# Intraband term as the difference between adiabatic and dynamical phonons

**Student:** A metal has one set of force constants, yet two frequencies, $\omega_{\rm ad}$ and $\omega_{\rm dyn}$, are assigned to one phonon at $q\to0$. Where do they part?

**Lecturer:** In the order of two limits. The intraband part of the linear response contains

$$\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}+\hbar\omega}.$$

Set $\omega=0$ first and let $q\to0$: the quotient tends to the derivative $f_0'(\varepsilon_{\mathbf k})$ of the Fermi function. Keep $\omega\neq0$ and let $q\to0$: the numerator vanishes, the denominator tends to $\hbar\omega$, and the quotient tends to zero. The first order defines the adiabatic phonon of static density functional perturbation theory, the second the dynamical one.

**Student:** That locates the difference but doesn't give its size. Which premises do you need?

**Lecturer:** First the conventions. Time dependence is $e^{-i\omega t}$. The mode amplitude is $u$, with kinetic energy $\tfrac12M\dot u^2$ per cell. Sums $\sum$ run over bands, wave vectors and spins, per cell. $N$ is the density of states at the Fermi level per cell for **both spins**, and $\langle\cdot\rangle$ is the Fermi-surface average weighted by the density of states. With $d_{n\mathbf k}=\partial\varepsilon_{n\mathbf k}/\partial u$ at fixed occupations, the coupling is

$$g_{nn}(\mathbf k)=d_{n\mathbf k}\sqrt{\frac{\hbar}{2M\omega_{\rm ad}}} .$$

The premises are these.

1. The lattice is harmonic, and the electrons respond linearly to $u$.
2. Bands are nondegenerate at the Fermi surface, and the interband response is taken at zero frequency in both calculations.
3. The density of states and $d$ are constant over the thermal width of $-f_0'$, so that $-\sum f_0'X=N\langle X\rangle$.
4. The electrons stay neutral, and the interaction between two occupation changes is the same for all pairs of states at the Fermi surface.

## The energy with free occupations

**Student:** In a self-consistent theory the total energy isn't the sum of band energies. Why may $d$ appear in the force?

**Lecturer:** Because of Janak's theorem: with the orbitals relaxed at given occupations, $\partial E/\partial f_{n\mathbf k}=\varepsilon_{n\mathbf k}$. The mixed derivative of $E(u,f)$ is therefore $\partial\varepsilon_{n\mathbf k}/\partial u=d_{n\mathbf k}$. To second order, and apart from a constant,

$$E=\tfrac12K_0u^2+\sum(\varepsilon_{n\mathbf k}+d_{n\mathbf k}u)\,\delta f_{n\mathbf k}+\tfrac12J\Big(\sum\delta f_{n\mathbf k}\Big)^2 .$$

$K_0$ is the stiffness at fixed occupations and contains the interband response. By premise 4 the interaction $J$ is one constant, and neutrality, $\sum\delta f=0$, removes its term. The force on the mode is

$$F=-\frac{\partial E}{\partial u}=-K_0u-\sum d_{n\mathbf k}\,\delta f_{n\mathbf k}. \tag{1}$$

Both phonons follow from (1); they differ in $\delta f$.

**Student:** Then take the adiabatic one. If the bands move, the Fermi level may move as well.

**Lecturer:** It may, and neutrality fixes by how much. Equilibrium at displacement $u$ means

$$\delta f^{\rm ad}_{n\mathbf k}=f_0'(\varepsilon_{n\mathbf k})\,(d_{n\mathbf k}u-\delta\mu).$$

Summing and using premise 3 gives $0=-N(\langle d\rangle u-\delta\mu)$, hence $\delta\mu=\langle d\rangle u$. Insert this in (1):

$$-\sum d\,\delta f^{\rm ad}=N\langle d\,(d-\langle d\rangle)\rangle u=N\langle(d-\langle d\rangle)^2\rangle u .$$

The adiabatic stiffness is thus

$$K_{\rm ad}=K_0-N\langle(d-\langle d\rangle)^2\rangle. \tag{2}$$

**Student:** Moving electrons between states costs band energy. I don't see that cost in your force.

**Lecturer:** Test it on two sheets with densities of states $N_1,N_2$ and couplings $d_1,d_2$. Move $x$ electrons per cell from sheet 2 to sheet 1. Filling costs $\int_0^x(n/N_1)\,dn=x^2/2N_1$, emptying costs $x^2/2N_2$, and the coupling adds $x(d_1-d_2)u$. The minimum lies at

$$x=-\frac{N_1N_2}{N_1+N_2}(d_1-d_2)u,$$

and the energy there is

$$\Delta E=-\frac12\,\frac{N_1N_2}{N_1+N_2}(d_1-d_2)^2u^2 .$$

For two sheets the prefactor times $(d_1-d_2)^2$ equals $N\langle(d-\langle d\rangle)^2\rangle$ with $N=N_1+N_2$. The energy at the minimum, cost included, reproduces the reduction of stiffness in (2).

## The dynamical phonon

**Student:** Now let the lattice vibrate. Why can't the occupations follow at least in part?

**Lecturer:** Suppose for now that there is no scattering. At $q=0$ the perturbation $u\hat V$ has the lattice period and conserves $\mathbf k$. The diagonal density matrix at one $\mathbf k$ obeys

$$i\hbar\,\dot\rho_{nn}=u\sum_{m\neq n}(V_{nm}\rho_{mn}-\rho_{nm}V_{mn}).$$

The off-diagonal elements $\rho_{mn}$ are themselves of first order in $u$, so $\dot\rho_{nn}$ is of second order. In linear response $\delta f=0$, and (1) gives $K_{\rm dyn}=K_0$. The first-order $\rho_{mn}$ are the interband response, which $K_0$ already contains. Subtract (2):

$$M(\omega_{\rm dyn}^2-\omega_{\rm ad}^2)=N\langle(d-\langle d\rangle)^2\rangle. \tag{3}$$

**Student:** That is a difference of squares. I was promised a difference of frequencies.

**Lecturer:** Define

$$\Lambda=N\langle|g_{nn}-\langle g\rangle|^2\rangle .$$

By the definition of $g$, $\langle(d-\langle d\rangle)^2\rangle=(2M\omega_{\rm ad}/\hbar)\langle|g_{nn}-\langle g\rangle|^2\rangle$. Equation (3) becomes

$$\omega_{\rm dyn}=\omega_{\rm ad}\sqrt{1+\frac{2\Lambda}{\hbar\omega_{\rm ad}}}, \tag{4}$$

and its expansion in $\Lambda/\hbar\omega_{\rm ad}$ is

$$\hbar(\omega_{\rm dyn}-\omega_{\rm ad})=\Lambda-\frac{\Lambda^2}{2\hbar\omega_{\rm ad}}+\dots$$

To leading order the shift is $\Lambda$. It is a density of states times a variance, so it is never negative: the dynamical phonon isn't softer than the adiabatic one.

**Student:** If I insert the density of states for one spin, the result halves.

**Lecturer:** Then a factor 2 must stand in front, for spin-independent $g$. The sum in (1) runs over both spins, and $N$ as defined here includes them.

## Scattering

**Student:** Real electrons scatter. If they relax much faster than the lattice vibrates, the adiabatic result should return.

**Lecturer:** Add a premise: all occupations relax with one time $\tau$ towards the equilibrium of the momentary displacement,

$$\frac{d\,\delta f}{dt}=-\frac{\delta f-\delta f^{\rm ad}}{\tau}.$$

Since $\sum\delta f^{\rm ad}=0$, this equation preserves neutrality. For $e^{-i\omega t}$ it yields $\delta f=\delta f^{\rm ad}/(1-i\omega\tau)$. The force (1) then defines a complex stiffness

$$K(\omega)=K_0-\frac{N\langle(d-\langle d\rangle)^2\rangle}{1-i\omega\tau}.$$

Subtract (2) and use

$$1-\frac1{1-i\omega\tau}=\frac{(\omega\tau)^2-i\omega\tau}{1+(\omega\tau)^2}.$$

The frequency solves $M\omega^2=K(\omega)$. Write $\omega=\omega_{\rm ad}+\delta\omega$ and keep first order in $\Lambda$, which puts $\omega_{\rm ad}$ into the right-hand side:

$$\hbar\,\delta\omega=\Lambda\,\frac{(\omega_{\rm ad}\tau)^2-i\omega_{\rm ad}\tau}{1+(\omega_{\rm ad}\tau)^2}. \tag{5}$$

The real part is the shift, scaled by $(\omega\tau)^2/(1+(\omega\tau)^2)$. For $\omega\tau\to0$ the shift vanishes, as you expected; for $\omega\tau\to\infty$ it returns to $\Lambda$.

**Student:** And the imaginary part? You can't drop it without a reason.

**Lecturer:** It stays. It is negative, so $e^{-i\omega t}$ decays, with the amplitude rate

$$-\operatorname{Im}\delta\omega=\frac{\Lambda}{\hbar}\,\frac{\omega_{\rm ad}\tau}{1+(\omega_{\rm ad}\tau)^2}.$$

The lag of the occupations that raises the frequency also damps the mode.

Equation (5) splits into a shift and a damping rate, plotted here as $\operatorname{Re}\hbar\,\delta\omega/\Lambda$ and $-\operatorname{Im}\hbar\,\delta\omega/\Lambda$ against $\omega_{\rm ad}\tau$, with $\Lambda$ and $\omega_{\rm ad}$ held fixed. The shift climbs from the adiabatic limit on the left to the full $\Lambda$ on the right, while the damping fades in both limits. The curves cross at $\omega_{\rm ad}\tau=1$, where the damping is largest and both equal 1/2.

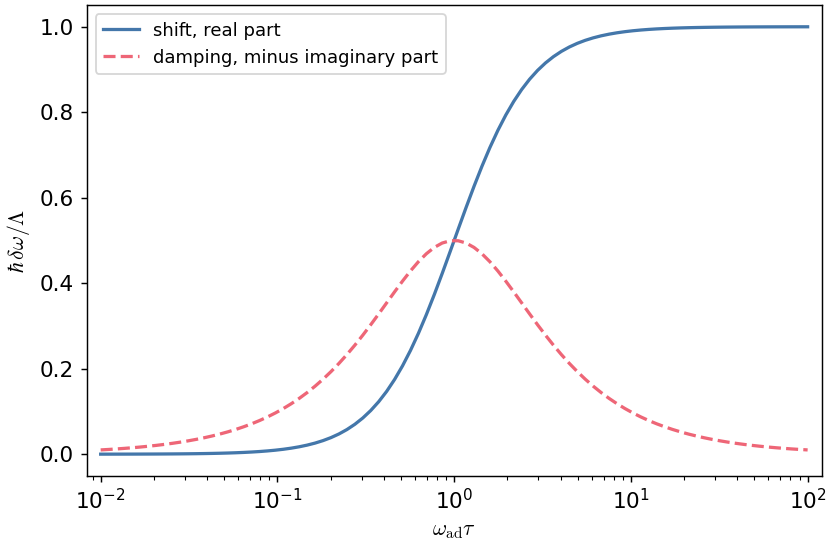

## Finite wave vector

**Student:** At finite $q$ electrons can flow from crest to trough. Does the shift survive?

**Lecturer:** Take the collisionless case, with $q$ small against the wave-vector scales of the Fermi surface, so that a semiclassical distribution applies. The band energy changes by $\delta\varepsilon=du+\varphi$, where $\varphi$ is the screening potential that keeps every region neutral. The force on an electron is $-\nabla\delta\varepsilon$, and $\partial f_0/\partial\mathbf k=\hbar\mathbf v f_0'$. The linearised kinetic equation reads

$$(-i\omega+i\mathbf q\cdot\mathbf v)\,\delta f-i\mathbf q\cdot\mathbf v\,f_0'\,(du+\varphi)=0,$$

with the solution

$$\delta f=f_0'\,w\,(du+\varphi),\qquad w=\frac{\mathbf q\cdot\mathbf v}{\mathbf q\cdot\mathbf v-\omega}=1-\frac{\omega}{\omega-\mathbf q\cdot\mathbf v}.$$

Neutrality requires $\langle w(du+\varphi)\rangle=0$, hence $\varphi=-u\langle wd\rangle/\langle w\rangle$. From (1),

$$K(q,\omega)=K_0(q)-N\left[\langle wd^2\rangle-\frac{\langle wd\rangle^2}{\langle w\rangle}\right]. \tag{6}$$

In the static case $w=1$, and the bracket is the variance of $d$, as in (2).

**Student:** Let me simplify: one spherical sheet and a constant $d$. Then the bracket in (6) is $d^2\langle w\rangle-d^2\langle w\rangle=0$. The whole effect is gone!

**Lecturer:** Correct. A uniform $d$ is screened completely, in the static and in the dynamical case. Constant $|g|$ gives a shift if the sign of $g$ varies so that the screening term drops out. Take two identical spherical sheets with Fermi velocity $v$ and $d=+d_0$ on one, $d=-d_0$ on the other. Then $\langle wd\rangle=0$, and the difference from the static value is

$$K(q,\omega)-K_{\rm ad}(q)=Nd_0^2\,(1-\langle w\rangle)=Nd_0^2\left\langle\frac{\omega}{\omega-\mathbf q\cdot\mathbf v}\right\rangle .$$

With $\mathbf q\cdot\mathbf v=qv\mu$ and $\mu$ uniform between $-1$ and $1$, the real part of the average is the principal value

$$\frac12\,{\rm P}\!\!\int_{-1}^{1}\frac{\omega\,d\mu}{\omega-qv\mu}=\frac{\omega}{2qv}\ln\left|\frac{\omega+qv}{\omega-qv}\right| . \tag{7}$$

To leading order this factor, taken at $\omega=\omega_{\rm ad}(q)$, multiplies $\Lambda=N|g|^2$.

**Student:** The integrand has a pole when $qv>\omega$. A principal value is one choice among several.

**Lecturer:** Causality chooses. A perturbation switched on slowly from the past has $\omega\to\omega+i0^+$, and $1/(x+i0^+)={\rm P}(1/x)-i\pi\delta(x)$. The real part is (7). The delta function adds $-i\pi\omega/(2qv)$ for $qv>\omega$ and nothing for $qv<\omega$. Its sign again means decay, here without any scattering: electrons with $\mathbf q\cdot\mathbf v=\omega$ take up the energy.

**Student:** So the shift falls steadily from $\Lambda$ at $q=0$ to zero?

**Lecturer:** Look at (7) with $s=qv/\omega$. For small $s$ the factor is $1+s^2/3+\dots$, so it first rises. At $s=1$ the logarithm diverges, and the first-order step in $\Lambda$ can't be used there. For $s\to\infty$ the factor tends to $1/s^2$, and the adiabatic phonon returns. Note also that (5) was derived at $q=0$ and (7) without collisions; their product has not been derived.

## The E$_{2g}$ mode of MgB$_2$

**Student:** Put this to work on the E$_{2g}$ mode of MgB$_2$. What moves?

**Lecturer:** Mg sits on an inversion centre and the mode is even, so Mg rests. Inversion exchanges the two B atoms of the cell, so they move by $+u$ and $-u$ in the plane. The kinetic energy is $\tfrac12(2m_{\rm B})\dot u^2$, hence $M=2m_{\rm B}$ with $m_{\rm B}=$ 10.81 amu.

For the electrons I assume a two-orbital model of holes around the zone axis, without dispersion along $c$:

$$H=-\frac{\hbar^2k^2}{2}\left[\bar a+b\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}\right]+Du\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Here $\theta$ is the in-plane angle of $\mathbf k$. At $u=0$ the inverse hole masses are $\bar a+b=1/m_l$ and $\bar a-b=1/m_h$. The assumed masses are $m_l=$ 0.25 $m_e$ and $m_h=$ 0.5 $m_e$, and the assumed coupling is $D=$ 8 eV/Å. All other sheets are assigned $d=0$.

**Student:** The coupling matrix is the same for both bands. Doesn't the mode just shift them?

**Lecturer:** Project it on the band states. The light band has the vector $(\cos\theta,\sin\theta)$, so $d=D(\cos^2\theta-\sin^2\theta)=D\cos2\theta$. The heavy band has the orthogonal vector, so $d=-D\cos2\theta$. On each circular sheet $\langle d\rangle=0$ and $\langle d^2\rangle=D^2/2$. The other sheets add nothing to $N\langle d\rangle$ or $N\langle d^2\rangle$, so we may count the two hole sheets alone.

**Student:** Then I need their density of states.

**Lecturer:** A circle of radius $k$ holds $2A\pi k^2/(2\pi)^2$ states per cell, both spins included, with cell area $A=\sqrt3a^2/2$. With $k^2=2m\epsilon/\hbar^2$, where $\epsilon$ is the hole energy, the derivative is $mA/(\pi\hbar^2)$. Therefore

$$N=\frac{(m_l+m_h)A}{\pi\hbar^2},\qquad \Lambda=N\,\frac{D^2}{2}\,\frac{\hbar}{2M\omega_{\rm ad}} .$$

The lattice constant is $a=$ 3.0834 Å at 300 K (compiled value, Loa 2002). I assume $\hbar\omega_{\rm ad}=$ 65 meV and, for scattering, $\hbar/\tau=$ 20 meV. The steps give:

| Quantity | Value |
|---|---|
| $N$, two hole sheets, both spins | 0.258 per eV and cell |
| $\Lambda$, leading-order shift | 12.3 meV |
| $\hbar\omega_{\rm dyn}$ from (4), no scattering | 76.3 meV |
| $\hbar(\omega_{\rm dyn}-\omega_{\rm ad})$ from (4) | 11.3 meV |
| $\omega_{\rm ad}\tau$ | 3.25 |
| shift from (5), with scattering | 11.2 meV |
| $-\hbar\operatorname{Im}\delta\omega$ from (5) | 3.45 meV |

**Student:** The shift from (4) is smaller than $\Lambda$. Is something lost?

**Lecturer:** No. The square root in (4) lies below its tangent at $\Lambda=0$, and the next term of the expansion, $-\Lambda^2/(2\hbar\omega_{\rm ad})$, has the matching sign. Since $D$, the masses, $\omega_{\rm ad}$ and $\tau$ are assumed, the shifts belong to this model of the E$_{2g}$ mode, under premises 1 to 4. Within it, static response at $q\to0$ yields 65 meV, and the collisionless vibration has 76.3 meV.